# Fan, emitter or distance: what shortens the decay time at an ioniser?

My model bench ioniser blows air at 2 m/s towards an isolated charged object 50 cm downstream. I want the sign and size of the change in the object's decay time when I alter one thing: the emitter output, the distance or the fan speed. For the fan there are two cases, because the ion density at the outlet may or may not be held while the speed changes.

## What sets the decay time

**The stream.** I take steady plug flow at speed $U$ along $x$, with equal number densities $n$ of singly charged positive and negative ions. Beyond the outlet at $x=0$ there is no ion source, and recombination is the one loss I include. Ion transport along $x$ is by the flow alone. With recombination coefficient $k$, each polarity obeys

$$U\frac{dn}{dx}=-k n^2 .$$

Dividing by $-n^2$ turns this into $d(1/n)/dx=k/U$. With $n=n_0$ at the outlet,

$$\frac1n=\frac1{n_0}+\frac{kx}{U},\qquad n=\frac{n_0}{1+k n_0x/U}<\frac{U}{kx}\quad(x>0).$$

The bound does not contain $n_0$. A stronger emitter moves $n$ towards it and never past it.

**The object.** I take a conductor with charge $Q$, small compared with $x$ and far from other conductors. Its own field is the only field at its surface, and air has permittivity $\varepsilon_0$. Ions of the opposite sign arrive by drift with mobility $\mu$, and I set their density at the surface equal to the stream value $n(x)$. Ions of the same sign are repelled. The neutralising current density is $e\mu n$ times the surface field, and by Gauss's law the total flux of that field is $Q/\varepsilon_0$. Hence

$$\frac{dQ}{dt}=-\frac{e\mu n}{\varepsilon_0}Q .$$

The charge falls exponentially, and its $1/e$ time is $\tau=\varepsilon_0/(e\mu n)$. Inserting $1/n$ splits this time into two parts:

$$\tau=\underbrace{\frac{\varepsilon_0}{e\mu n_0}}_{\tau_s}+\underbrace{\frac{\varepsilon_0 kx}{e\mu U}}_{\tau_r}.$$

The source part $\tau_s$ is set by the outlet density $n_0$. The recombination part $\tau_r$ is the floor under $\tau$ at given $x$ and $U$. Their ratio is

$$K=\frac{\tau_r}{\tau_s}=\frac{k n_0x}{U}.$$

**The starting point.** I assume $n_0=$ 10⁷ cm⁻³ for each polarity, $k=$ 1.5 × 10⁻⁶ cm³/s and $\mu=$ 1.5 cm²/(V s). These give $K=$ 3.75. The density at the object is 2.11 × 10⁶ cm⁻³, under a ceiling of 2.67 × 10⁶ cm⁻³. The decay time is 175 ms, above a floor of 138 ms.

## The question

From this starting point, what happens to $\tau$ in each of these cases?

- **A.** The emitter doubles $n_0$ at the same fan speed.
- **B.** The object moves to twice the distance.
- **C.** The fan speed doubles, and the emitter is turned up so that $n_0$ stays the same.
- **D.** The fan speed doubles, and the emitter still releases the same number of ions per unit outlet area and time.
- **E.** As D, but the fan speed is quadrupled.

All other parameters keep their starting values.

## Reasoning first

I need one fact about the starting point: $K$ lies between 3 and 4. The source part is the fraction $f=1/(1+K)$ of the decay time, so $f$ lies between $1/5$ and $1/4$. Recombination holds the remaining $1-f$, between $3/4$ and $4/5$.

**A. Shorter, by a little.** Doubling $n_0$ halves the source part and leaves the floor alone. The saving is $f/2$, between $1/10$ and $1/8$ of $\tau$. Even an unlimited emitter could save no more than $f$.

**B. Longer, by a lot.** Twice the distance gives the ions twice the time to recombine, so $\tau_r$ doubles. The increase is $1-f$, between $3/4$ and $4/5$. The decay time does not quite double, because the source part stays put.

**C. Shorter, by much more than in A.** Twice the speed halves the time for recombination, and the outlet density is held. The saving is $(1-f)/2$, between $3/8$ and $2/5$.

**D. Shorter, but by less than in C.** The emitter now supplies a fixed flux $G=n_0U$ of each polarity. Twice the air speed dilutes the ions to half the outlet density, so $\tau_s$ doubles while $\tau_r$ halves. The net saving is

$$\frac{1-f}{2}-f=\frac{1-3f}{2},$$

which lies between $1/8$ and $1/5$.

**E. Slightly longer.** Here my first instinct, that more wind must help, fails. The source part quadruples and adds $3f$. The recombination part drops to a quarter and removes $3(1-f)/4$. The net increase is

$$3f-\frac{3(1-f)}{4}=\frac{15f-3}{4},$$

which is positive for $f>1/5$ and stays below $3/16$ for $f<1/4$. The floor falls to a quarter, yet the object discharges more slowly.

## Then the calculation

I put the changed parameters into $\tau=\tau_s+\tau_r$:

| Case | $\tau_s$ (ms) | $\tau_r$ (ms) | $\tau$ (ms) | Change in $\tau$ |
|---|---:|---:|---:|---:|
| Start | 36.8 | 138 | 175 | – |
| A: $n_0$ doubled | 18.4 | 138 | 157 | −10.5 % |
| B: $x$ doubled | 36.8 | 276 | 313 | +78.9 % |
| C: $U$ doubled, $n_0$ held | 36.8 | 69.1 | 106 | −39.5 % |
| D: $U$ doubled, $G$ held | 73.7 | 69.1 | 143 | −18.4 % |
| E: $U$ quadrupled, $G$ held | 147 | 34.5 | 182 | +3.95 % |

All five signs agree with the reasoning, and all five sizes fall inside the predicted intervals.

## Where the fan stops helping

Cases D and E have opposite signs, so I want the turning point. Let the fan speed become $sU$ at fixed $G$, with $\tau_s$, $\tau_r$ and $K$ kept at their starting values. Then

$$\tau(s)=s\,\tau_s+\frac{\tau_r}{s},\qquad \tau(s)-\tau(1)=\tau_s\,(s-1)\left(1-\frac Ks\right).$$

For $s>1$ the second expression is negative as long as $s<K$. A faster fan therefore beats the starting point up to a speed of $KU=$ 7.50 m/s. Case D, at 4 m/s, lies below this speed; case E, at 8 m/s, lies above it.

The best speed follows from $d\tau/ds=\tau_s-\tau_r/s^2=0$, which gives $s=\sqrt K$. The second derivative $2\tau_r/s^3$ is positive, so this is a minimum. In terms of the fixed flux,

$$U_*=\sqrt{kxG},\qquad \tau_*=\frac{2\varepsilon_0}{e\mu}\sqrt{\frac{kx}{G}} .$$

Here $U_*=$ 3.87 m/s and $\tau_*=$ 143 ms. At this speed the two parts are equal, so the ion density at the object is half its ceiling.

With $G$ held, the decay time falls to a shallow minimum at $U_*$ and then climbs back through its starting value, while with $n_0$ held it keeps falling. The curves show $\tau$ against fan speed for an object at 50 cm, with $G$ or $n_0$ fixed at its starting value, and they cross at the starting speed of 2 m/s.

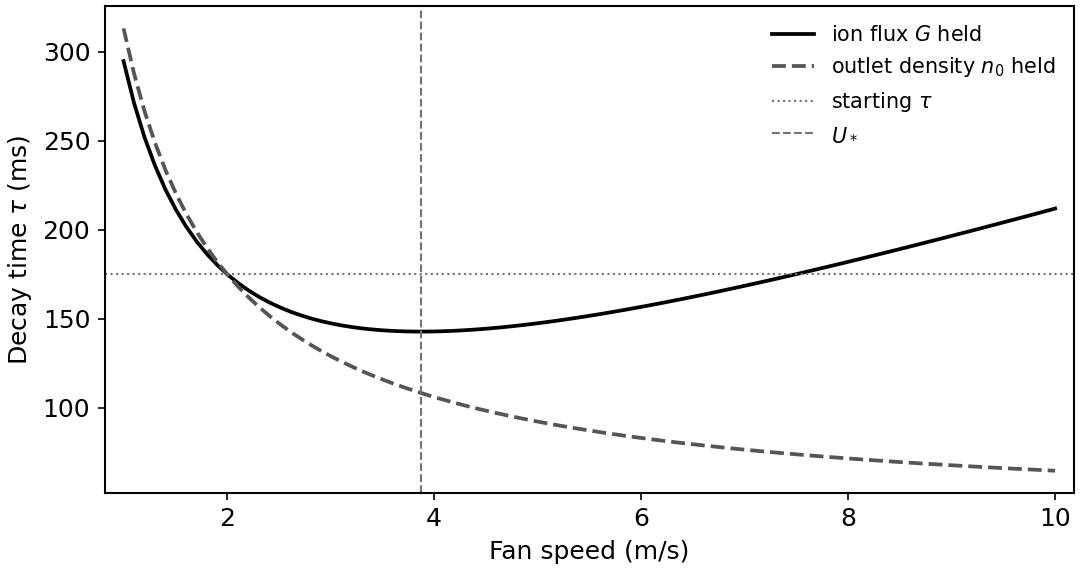

My answer for this model is therefore conditional. Moving the object closer lowers the recombination part without touching the source part. A faster fan does the same if the outlet density is maintained. With a fixed ion output, the fan trades recombination against dilution, and past $U_*$ each further increase in speed lengthens the decay.